Student: The modified Redfield rate contains a squared bracket that I don't trust. What is the smallest system in which I can check it?

Lecturer: Two sites, since one site offers no second exciton to relax into. Model two neighbouring units of a porphyrin nanoring, with one excitation, ħ = 1 and zero temperature:

H = Σₙ (εₙ + uₙ)|n⟩⟨n| + J(|1⟩⟨2| + |2⟩⟨1|) + H_B.

The sites have independent, identical harmonic baths: H_B = Σₙⱼ ωⱼBₙⱼ†Bₙⱼ and uₙ = Σⱼ ωⱼ√sⱼ (Bₙⱼ + Bₙⱼ†), with Huang–Rhys factors sⱼ. Choose the continuum Σⱼ sⱼωⱼ² δ(ω − ωⱼ) = ηω exp(−ω/Ω). The site reorganisation energy is λ = Σⱼ sⱼωⱼ = ηΩ, and the bath correlation is C(t) = ⟨uₙ(t)uₙ(0)⟩ = ηΩ²/(1 + iΩt)². Defining g by g″ = C and g(0) = g′(0) = 0 gives

g(t) + iλt = Σⱼ sⱼ[1 − exp(−iωⱼt)] = η ln(1 + iΩt).   (1)

Student: You haven't called J or η small. What is the perturbation?

Lecturer: First diagonalise the electronic part. Take ε = ε₁ − ε₂ > 0, J > 0 and tan 2θ = 2J/ε with 0 < θ < π/4. The excitons, with amplitudes c_na and c_nb, are

|a⟩ = cos θ|1⟩ + sin θ|2⟩,  |b⟩ = −sin θ|1⟩ + cos θ|2⟩,

and their gap is Δ = E_a − E_b = √(ε² + 4J²). Write u_ab = Σₙ c_na c_nb uₙ, and so on. We keep the diagonal couplings to all orders, in H_a = E_a + H_B + u_aa and likewise H_b. The perturbation is V = u_ab.

In state a each mode shifts by −c_na²√sⱼ, which lowers the energy by λΣₙc_na⁴. Both excitons have the same sum, p = 1 − ½ sin²2θ, so their minima remain Δ apart.

Student: Then I need matrix elements of V between infinitely many displaced oscillators. That hardly looks solvable.

Lecturer: Only u₁ − u₂ enters: V = −½ sin 2θ (u₁ − u₂) and u_aa − u_bb = cos 2θ (u₁ − u₂). Hence V = −½ tan 2θ (H_a − H_b − Δ). Take the ground state |i⟩ of H_a and an eigenstate |f⟩ of H_b with the same energy. The element of H_a − H_b vanishes, leaving

⟨f|V|i⟩ = ½ Δ tan 2θ ⟨f|i⟩.   (2)

The squared overlaps give each mode a Poisson number of quanta, with mean sⱼ cos²2θ. Multiply their characteristic functions over both baths and use (1). The distribution W_σ of the vibrational energy then obeys

Φ(t) = ∫ W_σ(ω) exp(−iωt) dω = (1 + iΩt)^(−σ),  σ = 2η cos²2θ.

This is the gamma distribution, W_σ(ω) = ω^(σ−1) exp(−ω/Ω)/[Γ(σ)Ω^σ] for ω > 0 and zero otherwise. The golden rule with (2) gives

k = 2π(½ Δ tan 2θ)² W_σ(Δ) = k_R (Δ/Ω)^σ/Γ(1 + σ),   (3)

where k_R = πηΔ sin²2θ exp(−Δ/Ω).

Student: That looks nothing like the general statement.

Lecturer: For real amplitudes define g_αβμν = g Σₙ c_nα c_nβ c_nμ c_nν, and λ_αβμν likewise. The absorption and fluorescence line-shape functions are

A_b(t) = exp(−iE_b t − g_bbbb),
F_a(t) = exp[−i(E_a − 2λ_aaaa)t − g_aaaa*],

with * for complex conjugation. The modified Redfield rate from a to b is

k = 2 Re ∫₀^∞ dt F_a* A_b exp(2g_aabb + 2iλ_aabb t) {g″_abba − [g′_abaa − g′_abbb + 2iλ_abaa]²}.   (4)

Our amplitude sums are p for aaaa and bbbb, ½ sin²2θ for aabb and abba, −¼ sin 4θ for abaa, and +¼ sin 4θ for abbb. The factors before the braces combine to exp(iΔt)Φ(t). The braces become

½ sin²2θ (1 + σ) ηΩ²/(1 + iΩt)².

The integrand is therefore −¼ tan²2θ exp(iΔt)Φ″(t). Since −Φ″ is the transform of ω²W_σ(ω), taking 2 Re ∫₀^∞ dt gives 2π · ¼ tan²2θ Δ²W_σ(Δ), which is (3).

Student: Couldn't I drop the squared bracket anyway?

Lecturer: It supplies the σ in 1 + σ, so your rate would be too small by that factor. At t = 0 it contributes 4λ_abaa² to the braces. That is the square of ⟨i|V|i⟩ = −2λ_abaa, the mean coupling created by the bath's relaxation in state a.

Student: And where is ordinary Redfield theory? Your tangent even diverges for equal site energies.

Lecturer: Expand (3): k/k_R = 1 + σ[ln(Δ/Ω) + γ] + O(σ²), with γ Euler's constant. To first order in η the rate is k_R, the one-phonon Redfield rate:

k_R = sin²2θ Re C̃(Δ),  C̃(ω) = ∫₀^∞ exp(iωt)C(t) dt.

As ε → 0, σ vanishes, the second form of (3) stays finite, and k → k_R at any η. Both excitons then displace the bath identically, so the linear V creates a single phonon.

Student: Do the line shapes come out in closed form too?

Lecturer: Apply (1/π) Re ∫₀^∞ dt exp(iωt) to A and F, using (1). An exciton of energy E absorbs with profile W_pη(ω − E + pλ) and emits with W_pη(E − pλ − ω), gamma distributions with σ replaced by pη. They are mirror images with centroids E and E − 2pλ, so the Stokes shift is 2pλ.

Student: Show me that the difference from Redfield can matter.

Lecturer: Assume the model parameters J = 15 meV, ε = 40 meV, Ω = 10 meV and η = 0.5. Then Δ = 50 meV, p = 0.820 and σ = 0.640. Each exciton reorganises by 4.10 meV, against 5 meV for a site, and the Stokes shift is 8.20 meV. Restoring ħ, the model's rates are:

Closed form (3): 0.902 ps⁻¹
Numerical integration of (4): 0.902 ps⁻¹
Equation (4) without the squared bracket: 0.550 ps⁻¹
Redfield, k_R: 0.289 ps⁻¹

The modified rate is 3.12 times the Redfield rate.

The plot below follows the three rates as ε varies, with J = 15 meV, Ω = 10 meV and η = 0.5 held fixed. They merge as ε → 0, where σ vanishes, and as ε grows the Redfield rate falls ever further below the modified rate. Without the squared bracket you land between the two, too low by the factor 1 + σ.

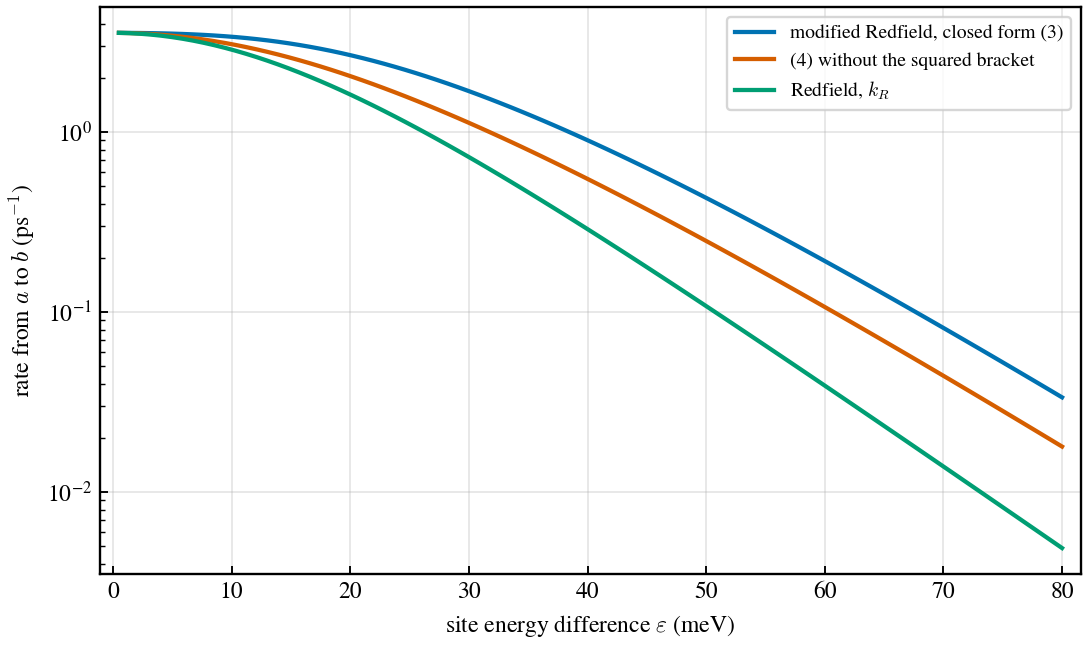

Student: So have we solved the full dynamics?

Lecturer: We have shown that (4) equals the golden-rule rate of this model. The premises were second order in V, a bath initially relaxed in state a, linear coupling to independent identical harmonic baths, and zero temperature.